# What is the Liouville–von Neumann equation when the basis is non-orthogonal and moves with the nuclei?

## Question

I want to propagate the Kohn–Sham density matrix of LiH in a minimal atom-centred basis while the bond vibrates. In a fixed orthonormal basis I would solve $i\dot P=[F,P]$. My functions overlap, though, and they ride on the nuclei, so the overlap matrix depends on time. What is the right equation of motion, and can it be derived in two independent ways? Does it keep the electron number and the idempotency of $P$? Can I just Löwdin-orthogonalise at every geometry and go on using the commutator?

## Answer

### Conventions and result

I use atomic units, and a dot is a time derivative at fixed electron position. The basis is a finite set of linearly independent functions $\chi_\mu(\mathbf r,t)$ whose smooth time dependence is prescribed by the nuclear path. With the Hermitian Kohn–Sham Hamiltonian $\hat h(t)$, define

$$S_{\mu\nu}=\langle\chi_\mu|\chi_\nu\rangle,\qquad F_{\mu\nu}=\langle\chi_\mu|\hat h|\chi_\nu\rangle,\qquad D_{\mu\nu}=\langle\chi_\mu|\dot\chi_\nu\rangle .$$

Linear independence makes $S$ positive definite and hence invertible. Since $\langle\dot\chi_\mu|\chi_\nu\rangle=(D^\dagger)_{\mu\nu}$, the product rule gives

$$\dot S=D+D^\dagger. \tag{1}$$

The density matrix $P$ describes one spin channel, with occupations between 0 and 1, through the operator

$$\hat\rho=\sum_{\mu\nu}|\chi_\mu\rangle P_{\mu\nu}\langle\chi_\nu| .$$

The electron number in that channel is $\operatorname{Tr}\hat\rho=\operatorname{Tr}(PS)$. The equation to be derived is

$$\boxed{\,i\dot P=S^{-1}(F-iD)\,P-P\,(F+iD^\dagger)\,S^{-1}\,} \tag{2}$$

With the abbreviation $A=S^{-1}(F-iD)$ it reads $i\dot P=AP-PA^\dagger$. By (1), the matrix $A$ satisfies

$$SA-A^\dagger S=-i(D+D^\dagger)=-i\dot S. \tag{3}$$

### Route 1: stationary action for the orbitals

Expand the orbitals as $\psi_k=\sum_\mu\chi_\mu c_{\mu k}$, collect the coefficients of each in a column $c_k$, and give them constant occupations $f_k>0$. Then

$$P=\sum_k f_k\,c_kc_k^\dagger .$$

Take an adiabatic functional, so that the Kohn–Sham energy $E(P,t)$ depends on the instantaneous density matrix and $\hat h$ is its derivative with respect to $\hat\rho$. In the basis this means $F_{\mu\nu}=\partial E/\partial P_{\nu\mu}$, and the chain rule gives $\partial E/\partial c_k^\dagger=f_kFc_k$.

The dynamical postulate is that $\int L\,dt$ is stationary under variations of the coefficients that vanish at the end points, with the real Lagrangian

$$L=\frac i2\sum_k f_k\left(\langle\psi_k|\dot\psi_k\rangle-\langle\dot\psi_k|\psi_k\rangle\right)-E .$$

An orbital changes through its coefficients and through its basis functions, so

$$\langle\psi_k|\dot\psi_k\rangle=c_k^\dagger S\dot c_k+c_k^\dagger Dc_k .$$

Subtracting the complex conjugate yields

$$L=\frac i2\sum_k f_k\left[c_k^\dagger S\dot c_k-\dot c_k^\dagger Sc_k+c_k^\dagger(D-D^\dagger)c_k\right]-E .$$

Treat $c_k$ and $c_k^\dagger$ as independent variables. The two sides of the Euler–Lagrange equation for $c_k^\dagger$ are

$$\frac{\partial L}{\partial c_k^\dagger}=f_k\left[\frac i2S\dot c_k+\frac i2(D-D^\dagger)c_k-Fc_k\right],$$

$$\frac{d}{dt}\frac{\partial L}{\partial\dot c_k^\dagger}=-\frac i2f_k\left[S\dot c_k+(D+D^\dagger)c_k\right],$$

where the second uses (1). The anti-Hermitian part of $D$ thus comes from the Lagrangian itself, and the Hermitian part comes from differentiating $S$. On equating the two sides, $D^\dagger$ cancels and $f_k$ divides out:

$$iS\dot c_k=(F-iD)\,c_k. \tag{4}$$

Hence $i\dot c_k=Ac_k$, and the adjoint equation is $i\dot c_k^\dagger=-c_k^\dagger A^\dagger$. Differentiating $P$ gives

$$i\dot P=\sum_kf_k\left(Ac_kc_k^\dagger-c_kc_k^\dagger A^\dagger\right)=AP-PA^\dagger ,$$

which is (2).

Orthonormality needs no Lagrange multipliers, because (3) and (4) imply

$$\frac{d}{dt}\left(c_k^\dagger Sc_l\right)=c_k^\dagger\left[\dot S-i(SA-A^\dagger S)\right]c_l=0 .$$

### Route 2: propagate the density operator, then project

This route uses neither orbitals nor an action. The orthogonal projector onto the span of the basis at time $t$ is

$$\hat\Pi(t)=\sum_{\mu\nu}|\chi_\mu\rangle(S^{-1})_{\mu\nu}\langle\chi_\nu| .$$

Let $\hat U$ be the unitary propagator of $\hat h$ from $t$ to $t+\delta$ in the full one-electron Hilbert space. The propagated operator $\hat U\hat\rho\,\hat U^\dagger$ need not lie in the span of the new basis. The dynamical postulate is to project it there after each step,

$$\hat\rho(t+\delta)=\hat\Pi(t+\delta)\,\hat U\hat\rho(t)\hat U^\dagger\,\hat\Pi(t+\delta),$$

and to let $\delta\to0$. Inserting the expansions of $\hat\rho$ and $\hat\Pi$ and reading off the coefficients in the new basis gives

$$P(t+\delta)=TP(t)T^\dagger,\qquad T=S(t+\delta)^{-1}M,$$

$$M_{\mu\nu}=\langle\chi_\mu(t+\delta)|\hat U|\chi_\nu(t)\rangle .$$

To first order, $\hat U\chi_\nu=\chi_\nu-i\delta\,\hat h\chi_\nu$ and $\chi_\mu(t+\delta)=\chi_\mu+\delta\,\dot\chi_\mu$. The displaced function stands in the bra, so it contributes $D^\dagger$:

$$M=S+\delta\,(D^\dagger-iF)+o(\delta).$$

The inverse overlap expands as

$$S(t+\delta)^{-1}=S^{-1}-\delta\,S^{-1}\dot SS^{-1}+o(\delta).$$

Multiplying the two expansions and using $D^\dagger-\dot S=-D$ from (1),

$$T=1+\delta\,S^{-1}(D^\dagger-iF-\dot S)+o(\delta)=1-i\delta A+o(\delta).$$

Therefore

$$\frac{P(t+\delta)-P(t)}{\delta}=-i\left(AP-PA^\dagger\right)+o(1),$$

and the limit $\delta\to0$ is (2).

The same construction gives the charge that a projection discards. Write $\hat U\chi_\nu(t)=\chi_\nu(t+\delta)-i\delta\,(\hat h\chi_\nu-i\dot\chi_\nu)+o(\delta)$. The first term survives the projection, so the discarded part is $-i\delta\,r_\nu+o(\delta)$, with

$$r_\nu=(1-\hat\Pi)(\hat h\chi_\nu-i\dot\chi_\nu).$$

With $W_{\mu\nu}=\langle r_\mu|r_\nu\rangle$, one step loses the charge

$$\delta^2\operatorname{Tr}(PW)+o(\delta^2). \tag{5}$$

A fixed time interval contains a number of steps proportional to $1/\delta$. For bounded $W$ the total loss is therefore of order $\delta$ and vanishes in the limit.

### What each route assumes

**Both routes** assume a prescribed, differentiable, linearly independent basis and a Hermitian $F$. Neither assumes that the basis is complete, that the nuclei are slow, or that $F$ is independent of $P$.

**Route 1** assumes in addition:

- The state is a set of orbitals with constant occupations.
- An instantaneous energy $E(P,t)$ exists and has $F$ as its gradient, which is where the adiabatic functional enters.
- The action is stationary within the span of the basis.

**Route 2** assumes in addition:

- The Hamiltonian generates a unitary propagator and is continuous in time along the trajectory. It need not be the gradient of an energy, so it may depend on the earlier density.
- The functions $\hat h\chi_\nu$ and $\dot\chi_\nu$ are square integrable, so that the expansion of $\hat U\chi_\nu$ holds and $W$ is finite.
- The part that leaves the span is removed by orthogonal projection, in the limit of vanishing step.

The two postulates select the same motion because they leave the same residual. From (4),

$$(i\partial_t-\hat h)\psi_k=-\sum_\nu r_\nu c_{\nu k},$$

which is orthogonal to every basis function. The squared norms of these residuals, weighted with $f_k$, add up to the quantity $\operatorname{Tr}(PW)$ in (5). The occupied orbitals thus solve the unprojected Kohn–Sham equation if and only if $\operatorname{Tr}(PW)=0$.

### Electron number and idempotency

Put $Q=PS$. Equations (2) and (3) give

$$i\dot Q=APS-P(A^\dagger S-i\dot S)=[A,Q].$$

Let $G$ solve $i\dot G=AG$ with $G(0)=1$, where $A$ is evaluated along the actual trajectory. Then $Q(t)=G\,Q(0)\,G^{-1}$. This similarity transformation preserves the eigenvalues of $Q$, which are the occupations, and so it preserves $\operatorname{Tr}(PS)$.

It also carries $Q^2=Q$ from the initial time to later times. Since $PSP-P=(Q^2-Q)S^{-1}$, the condition $PSP=P$ is conserved. For a closed shell, the spin-summed matrix $P_{\rm tot}=2P$ correspondingly obeys $P_{\rm tot}SP_{\rm tot}=2P_{\rm tot}$.

The proof uses $D$ through (1) alone. Any other matrix with the Hermitian part $\dot S/2$ conserves the same quantities, so these conservation laws cannot detect an error in the anti-Hermitian part of $D$.

### The Löwdin form

Let $X=S^{1/2}$ be the positive square root, and define

$$P'=S^{1/2}PS^{1/2}=XQX^{-1},\qquad F'=S^{-1/2}FS^{-1/2}.$$

Differentiating $XQX^{-1}$ gives $i\dot P'=[XAX^{-1}+i\dot XX^{-1},P']$, that is,

$$i\dot P'=[F'-iD',P'],\qquad D'=X^{-1}DX^{-1}-\dot XX^{-1}. \tag{6}$$

From $\dot S=\dot XX+X\dot X$ and (1) it follows that $D'+D'^\dagger=0$, so the generator $F'-iD'$ is Hermitian. For a fixed basis, $D=0$ and $\dot X=0$, and (6) becomes

$$i\dot P'=[F',P'].$$

For a moving basis, orthogonalisation leaves the term $D'$.

### A vibrating LiH model

Reduce the minimal basis to one valence function per atom, holding two electrons, and leave out the Li core and the Li 2p functions. Take real normalised s Gaussians, $\chi_1$ with exponent $a$ on Li at $z_1$ and $\chi_2$ with exponent $b$ on H at $z_2$. For the bond length $R=z_2-z_1$, their overlap is

$$s=\left(\frac{2\sqrt{ab}}{a+b}\right)^{3/2}\exp\left(-\frac{ab}{a+b}R^2\right),\qquad \dot s=-\frac{2ab}{a+b}R\dot R\,s .$$

With the nuclear centre of mass at rest, $\dot z_2=w\dot R$ and $\dot z_1=-(1-w)\dot R$, where $w=m_{\rm Li}/(m_{\rm Li}+m_{\rm H})$. The diagonal of $D$ vanishes because the functions are real and normalised. The other elements are $D_{12}=\dot z_2\,\partial s/\partial z_2=w\dot s$ and $D_{21}=\dot z_1\,\partial s/\partial z_1=(1-w)\dot s$. In terms of Pauli matrices,

$$S=1+s\sigma_x,\qquad D=\tfrac12\dot s\,\sigma_x+i\left(w-\tfrac12\right)\dot s\,\sigma_y .$$

Here $X$ commutes with $\dot X$, so the first term of $D$ cancels against $\dot XX^{-1}$ in (6). Because $\sigma_y$ and $\sigma_z$ anticommute with $\sigma_x$, we have $X^{-1}\sigma_{y,z}X^{-1}=\sigma_{y,z}/\sqrt{1-s^2}$, and therefore

$$-iD'=\kappa\,\sigma_y,\qquad \kappa=\frac{(w-\frac12)\,\dot s}{\sqrt{1-s^2}} .$$

Assume a model Kohn–Sham matrix that is independent of $P$, with diagonal elements $\epsilon_1>\epsilon_2$ and off-diagonal element $Ks\bar\epsilon$. Here $\bar\epsilon=(\epsilon_1+\epsilon_2)/2$ and $K$ is a constant. With $\epsilon_d=(\epsilon_1-\epsilon_2)/2$ and $g=(K-1)\bar\epsilon/\epsilon_d$,

$$F'=\bar\epsilon\,\frac{1-Ks^2}{1-s^2}+\frac\Delta2\left(\sigma_z\cos\theta+\sigma_x\sin\theta\right),$$

$$\Delta=\frac{2\epsilon_d\sqrt{1+(g^2-1)s^2}}{1-s^2},\qquad \tan\theta=\frac{gs}{\sqrt{1-s^2}},\qquad |\theta|<\frac\pi2 .$$

The rotation $V=e^{-i\theta\sigma_y/2}$ leads to the instantaneous eigenstates of $F'$. Apart from a multiple of the identity, the generator for $V^\dagger P'V$ is $\frac12\Delta\sigma_z+\lambda\sigma_y$, with

$$\lambda=\kappa-\frac{\dot\theta}2,\qquad \dot\theta=\frac{g\,\dot s}{\sqrt{1-s^2}\,\left[1+(g^2-1)s^2\right]} .$$

If the electrons start in the lower level at $t=0$, the occupation of the upper level per spin is $\lambda^2t^2+O(t^3)$, with $\lambda$ taken at $t=0$.

The assumed model parameters, in atomic units, are $a$ = 0.05, $b$ = 0.3, $\epsilon_1$ = −0.2, $\epsilon_2$ = −0.4 and $K$ = 1.75. The assumed vibration is $R=R_0+R_1\sin\omega t$, with $R_0$ = 3, $R_1$ = 0.3 and $\omega$ = 0.006. The masses are taken as 7 amu and 1 amu. The following values at $t=0$ belong to this model.

| Quantity | Value in atomic units |
|---|---|
| Overlap $s$ | 0.398 |
| Overlap rate $\dot s$ | −1.84 × 10⁻⁴ |
| Level spacing $\Delta$ | 0.305 |
| Basis-motion coupling $\kappa$ | −7.53 × 10⁻⁵ |
| Eigenvector-rotation coupling $-\dot\theta/2$ | −1.37 × 10⁻⁴ |
| Total coupling $\lambda$ | −2.13 × 10⁻⁴ |

**Dropping $D$ from (2)** breaks charge conservation, since then $d\operatorname{Tr}(PS)/dt=\operatorname{Tr}(P\dot S)$. The lower level has $P'=\frac12(1-\sigma_z\cos\theta-\sigma_x\sin\theta)$, which gives

$$P_{12}=-\frac{s+\sin\theta}{2(1-s^2)} .$$

The electron number of both spins together then changes at the initial rate $4\dot sP_{12}$, or −0.00544 electrons per femtosecond.

**Using the bare commutator in the moving Löwdin basis** sets $\kappa=0$, which in this model is the same as replacing $D$ by $\dot S/2$. Electron number and idempotency are conserved, but the coupling becomes $-\dot\theta/2$ in place of $\lambda$. The initial growth of the upper-level occupation is then too small by the factor $(2\lambda/\dot\theta)^2$ = 2.40. To reproduce (2) after orthogonalising at every geometry, you must propagate with the generator $F'-iD'$ of (6).

The full coupling $\lambda$ is compared below with the coupling $-\dot\theta/2$ of the bare commutator as the bond length $R_0$ varies, with the initial velocity $\dot R=R_1\omega$ = 0.0018 in atomic units and the other model parameters held fixed. Their difference, the basis-motion term $\kappa$, has the same sign as $-\dot\theta/2$ and is of comparable size. The bare commutator therefore underestimates the magnitude of the coupling at every bond length shown, not only at the tabulated $R_0$ = 3 bohr.

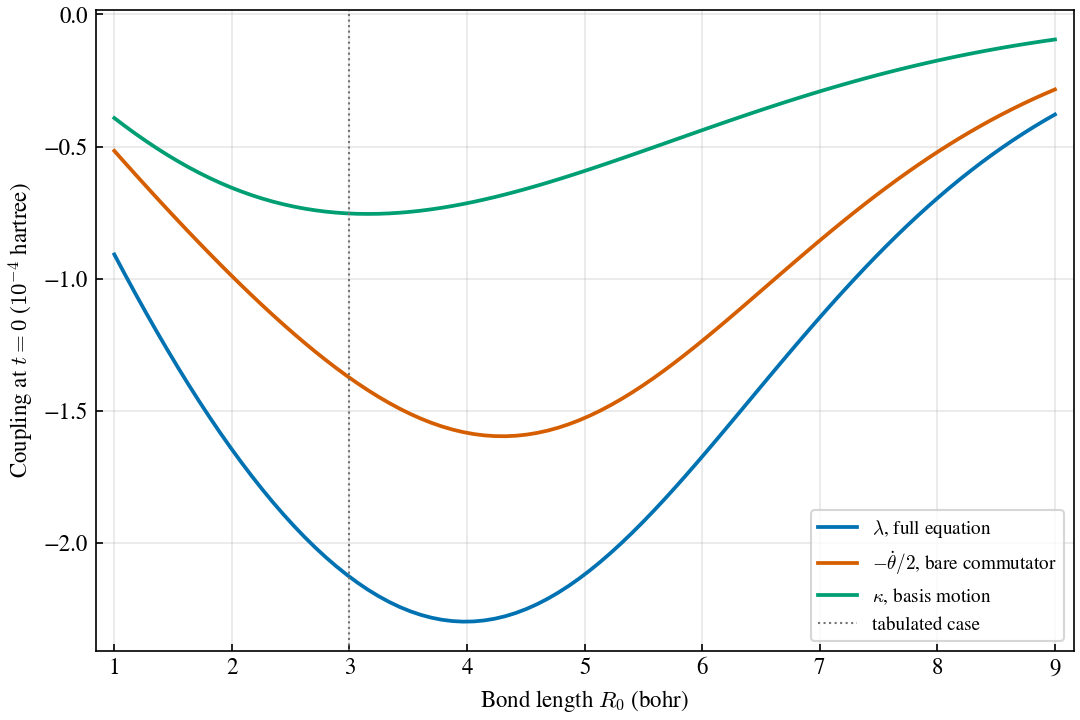

